## Result to be shown

An insulating plate of thickness $t$ carries a sparse square array of round holes of radius $a$ and pitch $p$, filled with electrolyte of conductivity $\kappa$. It adds the area resistance

$$r\simeq\frac{p^2\left(t+\pi a/2\right)}{\pi a^2\kappa},$$

in which the term $\pi a/2$ represents the two hole mouths together.

## Premises and conventions

1. The electrolyte has uniform $\kappa$ and the current is steady. The current density is $\mathbf i=-\kappa\nabla\varphi$ with $\nabla\cdot\mathbf i=0$, so $\nabla^2\varphi=0$.
2. The plate is a perfect insulator of unlimited lateral extent, and its holes are straight and normal to its faces. On every insulating surface the normal derivative of $\varphi$ is zero.
3. The mean current density is $J$, so each hole carries $I=Jp^2$.
4. Potentials are compared on two planes parallel to the plate, at distances $L_1$ and $L_2$ from its faces. Terms of relative size $e^{-2\pi L_{1,2}/p}$ are dropped.
5. "Added" means relative to the same cell without the plate and with the same two planes. If $V$ is the potential drop with the plate, then

$$r=\frac VJ-\frac{L_1+t+L_2}{\kappa}.$$

6. "Sparse" means $a/p\to0$.

Steps 1 to 3 treat one hole between two unbounded half-spaces, with resistance $R_h$. Step 4 puts the hole into the array.

## Step 1: resistance of one equipotential mouth

Let the mouth be a disc of radius $a$ at potential $U$ in an insulating plane, facing a half-space whose potential tends to zero far away. Introduce oblate spheroidal coordinates

$$\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,\qquad \xi\ge0,\quad 0\le\eta\le1 .$$

The disc is $\xi=0$, and the insulating plane outside it is $\eta=0$. The scale factors are

$$h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\quad h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\quad h_\phi=a\sqrt{(1+\xi^2)(1-\eta^2)},$$

so that $h_\eta h_\phi/h_\xi=a(1+\xi^2)$. For a potential that depends on $\xi$ alone, Laplace's equation becomes

$$\frac{d}{d\xi}\left[(1+\xi^2)\frac{d\varphi}{d\xi}\right]=0 .$$

The solution with $\varphi=U$ at $\xi=0$ and $\varphi\to0$ at $\xi\to\infty$ is

$$\varphi=U\left(1-\frac2\pi\arctan\xi\right).$$

Since $\partial\varphi/\partial\eta=0$, no current enters the insulating plane, and all boundary conditions are met. The current through any surface of constant $\xi$ is

$$I=-\kappa\int_0^{2\pi}\!d\phi\int_0^1\!d\eta\,\frac{h_\eta h_\phi}{h_\xi}\frac{d\varphi}{d\xi}
=\kappa\,(2\pi)\,a(1+\xi^2)\,\frac{2U}{\pi(1+\xi^2)}=4\kappa aU .$$

The access resistance of one mouth is therefore

$$R_m=\frac UI=\frac1{4\kappa a}.$$

## Step 2: bore and two mouths in series

Between two equipotential mouths the current in the bore is uniform, and the bore has resistance $t/(\pi a^2\kappa)$. The same current passes the inlet mouth, the bore and the outlet mouth, so the series value is

$$R_s=\frac{t}{\pi a^2\kappa}+\frac{2}{4\kappa a}=\frac{t+\pi a/2}{\pi a^2\kappa}.$$

This step takes the mouths as equipotential. Step 3 bounds the error of that assumption.

## Step 3: bounds on the resistance of the hole

**Lower bound.** Let $\varphi$ be the true potential for a total drop $V_h$. Let $\psi=\varphi+\chi$ be any continuous trial potential with the same values far away. Then

$$\kappa\int|\nabla\psi|^2d^3x=\frac{V_h^2}{R_h}+2\kappa\int\nabla\varphi\cdot\nabla\chi\,d^3x+\kappa\int|\nabla\chi|^2d^3x .$$

The middle term is zero by the divergence theorem: $\nabla\varphi$ has no divergence and no normal component on the insulator, and $\chi\nabla\varphi$ falls off as the inverse cube of distance. Hence the left side is at least $V_h^2/R_h$.

Take for $\psi$ the potential of Steps 1 and 2. It is continuous, and its dissipation is $V_h^2/R_s$. Therefore $R_h\ge R_s$.

**Upper bound.** Let $\mathbf i$ be the true current density for total current $I$. Let $\mathbf i+\mathbf w$ be any divergence-free trial flow with the same $I$ and no normal component on the insulator. The cross term in its dissipation is

$$\frac2\kappa\int\mathbf i\cdot\mathbf w\,d^3x=-2\oint\varphi\,\mathbf w\cdot d\mathbf A=0,$$

because $\varphi$ tends to a constant on each far side and $\mathbf w$ carries no net current. Hence the trial dissipation is at least $I^2R_h$.

Choose a flow that is uniform in the bore and leaves each mouth with the uniform density $I/(\pi a^2)$. A wall element that emits $dI$ into a half-space produces the potential $dI/(2\pi\kappa R)$ at distance $R$. The dissipation outside one mouth is therefore

$$P_m=\frac1{2\pi\kappa}\left(\frac{I}{\pi a^2}\right)^2W,\qquad W=\iint\frac{dA\,dA'}{|\mathbf x-\mathbf x'|},$$

with both integrals taken over the disc. To find $W$, build the disc from rings. At a rim point of a disc of radius $\rho$, chords of length $2\rho\cos\theta$ give

$$\int\frac{dA'}{|\mathbf x-\mathbf x'|}=\int_{-\pi/2}^{\pi/2}2\rho\cos\theta\,d\theta=4\rho .$$

Each pair of elements is counted twice in $W$, so

$$W=2\int_0^a4\rho\,(2\pi\rho)\,d\rho=\frac{16\pi a^3}{3},\qquad P_m=\frac{8I^2}{3\pi^2\kappa a}.$$

Adding the bore and both mouths gives the upper bound. Together,

$$\frac{t+\pi a/2}{\pi a^2\kappa}\;\le\;R_h\;\le\;\frac{t+16a/(3\pi)}{\pi a^2\kappa}.$$

The ratio of the upper to the lower bound decreases with $t$. At $t=0$ it equals $32/(3\pi^2)$, so the series value $R_s$ lies below $R_h$ by at most 8.08 percent of $R_s$.

## Step 4: effect of the neighbouring holes

Consider the outlet side, with the plate face at $z=0$ and the electrolyte at $z>0$. Write the emission from the face as a uniform density $J$ plus a sum of cell terms. Each cell term is the emission $I$ from one mouth minus the density $J$ over its square cell.

The uniform part gives the potential $-Jz/\kappa$. Each cell term has zero total emission and, by the symmetry of the square, zero dipole. Its potential along the face falls off as the inverse cube of distance, and the sum over cells converges absolutely.

The cell terms vanish on the remote plane for two reasons:

- The two-dimensional Fourier transform of $1/\sqrt{\rho^2+z^2}$ is $2\pi e^{-kz}/k$, while that of a cell term starts at order $k^2$. Their product is zero at $k=0$, so the plane average vanishes.
- The other Fourier components of the periodic array have $k\ge2\pi/p$ and decay as $e^{-kz}$.

At the mouth under study, its own emission gives the potential of an isolated hole. The other mouths and the subtracted uniform emission add

$$\delta\varphi=-\frac{C\,I}{2\pi\kappa p}+O\!\left(\frac{Ia^2}{\kappa p^3}\right).$$

The term linear in position is absent by symmetry. With lengths in units of $p$, the constant is defined by

$$-C=-\int_{\text{cell }0}\frac{dA}{R}+\sum_{n\ne0}\left(\frac1{R_n}-\int_{\text{cell }n}\frac{dA}{R}\right),$$

where $R_n$ is the distance of site $n$ from the origin.

**Value of $C$.** Insert $1/R=\int_0^\infty s^{-1/2}e^{-\pi sR^2}ds$ and use $\int e^{-\pi sR^2}dA=1/s$ over the whole plane. With $\Theta(s)=\sum_ne^{-\pi sR_n^2}$, taken over all sites including the origin,

$$-C=\int_0^\infty s^{-1/2}\left[\Theta(s)-1-\frac1s\right]ds .$$

Poisson summation gives $\Theta(s)=\Theta(1/s)/s$. The substitution $s\to1/s$ then maps the part from 0 to 1 onto the part from 1 to infinity, with the same integrand. Hence

$$-C=2\int_1^\infty s^{-1/2}\left[\Theta(s)-1\right]ds-2\int_1^\infty s^{-3/2}ds,$$

$$C=4-2\sum_{n\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,R_n)}{R_n}.$$

The shells at $R_n=1,\sqrt2,2,\sqrt5$, with 4, 4, 4 and 8 sites, give $C=$ 3.900.

## Step 5: area resistance of the plate

The inlet side is the mirror image with reversed current, so it gives the same reduction of the potential drop. The total drop between the remote planes is

$$V=\frac{J(L_1+L_2)}{\kappa}+I R_h-2\,\frac{C I}{2\pi\kappa p}+O\!\left(\frac{Ia^2}{\kappa p^3}\right).$$

Insert $I=Jp^2$ and the definition of $r$:

$$r=p^2R_h-\frac t\kappa-\frac{Cp}{\pi\kappa}+O\!\left(\frac{a^2}{\kappa p}\right).$$

The second term accounts for the electrolyte layer that the plate replaces. The third accounts for the overlap of the spreading fields of neighbouring holes.

Step 3 gives $R_h\ge t/(\pi a^2\kappa)$ and $R_h\ge1/(2\kappa a)$. Hence

$$\frac{t/\kappa}{p^2R_h}\le\frac{\pi a^2}{p^2},\qquad
\frac{Cp/(\pi\kappa)}{p^2R_h}\le\frac{2C}{\pi}\,\frac ap .$$

Both ratios vanish as $a/p\to0$, so $r\to p^2R_h$. With the series value $R_s$ for $R_h$,

$$\boxed{\,r\simeq\frac{p^2\left(t+\pi a/2\right)}{\pi a^2\kappa}\,}$$

Each mouth contributes the equivalent bore length $\pi a/4$, and the two together contribute $\pi a/2$.

## Step 6: diffuser plate in a cobalt wafer cell

A ceramic diffuser plate, modelled as a perfect insulator, stands between the anode and the wafer. Its thickness is $t=$ 3 mm, the hole radius is $a=$ 0.5 mm and the pitch is $p=$ 5 mm. The remote planes lie 15 mm from each face. The mean current density is $J=$ 5 mA/cm², and the cobalt electrolyte has an assumed conductivity $\kappa=$ 5 S/m. The results below are those of this model.

The lateral decay factor at the remote planes is $e^{-2\pi L/p}=$ 6.5 × 10⁻⁹. The equivalent length of both mouths is $\pi a/2=$ 0.785 mm, which is 20.7 percent of $t+\pi a/2$. The boxed formula gives

$$r\simeq\frac{p^2(t+\pi a/2)}{\pi a^2\kappa}$$

= **241 Ω cm²**.

The corresponding ohmic drop is $Jr=$ 1.20 V. An open electrolyte column of length $\kappa r=$ 120 mm would have the same area resistance.

Step 5 gives the boxed $r$, plotted here against the plate thickness $t$ with $a=$ 0.5 mm, $p=$ 5 mm and $\kappa=$ 5 S/m held fixed, together with the separate contributions of the bores and the mouths. The two contributions are equal at $t=\pi a/2=$ 0.785 mm. For thinner plates $r$ levels off at the mouth value of 50 Ω cm², and for thicker ones it approaches the line of the bores alone.

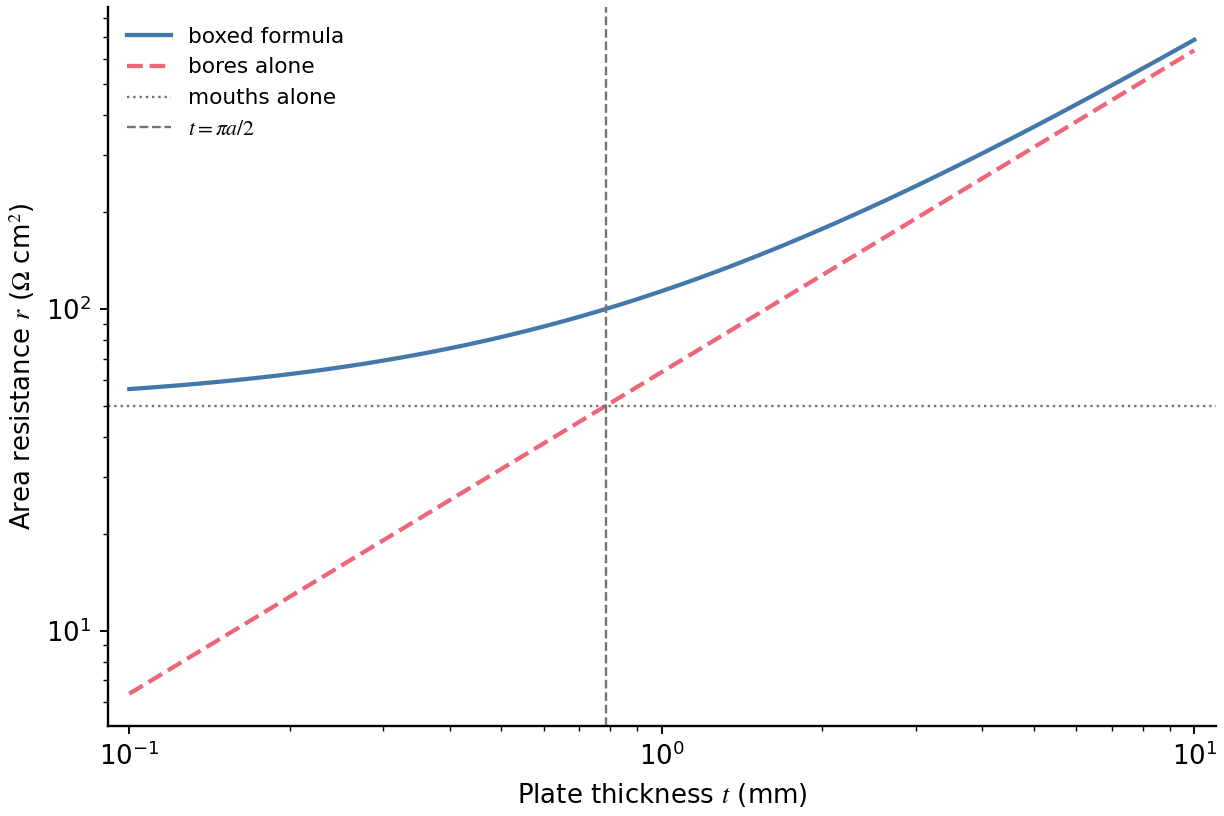

The terms of Step 5 show what the sparse limit leaves out:

| Quantity | Value in Ω cm² |
|---|---|
| Replaced electrolyte layer, $t/\kappa$ | 6 |
| Overlap of neighbouring fields, $Cp/(\pi\kappa)$ | 12.4 |
| $r$ with both terms subtracted, lower bound on $R_h$ | 223 |
| $r$ with both terms subtracted, upper bound on $R_h$ | 227 |

The last two rows omit the terms of order $a^2/(\kappa p)$. For this plate the boxed value lies above both of them: the two subtracted terms together exceed the possible increase from non-equipotential mouths.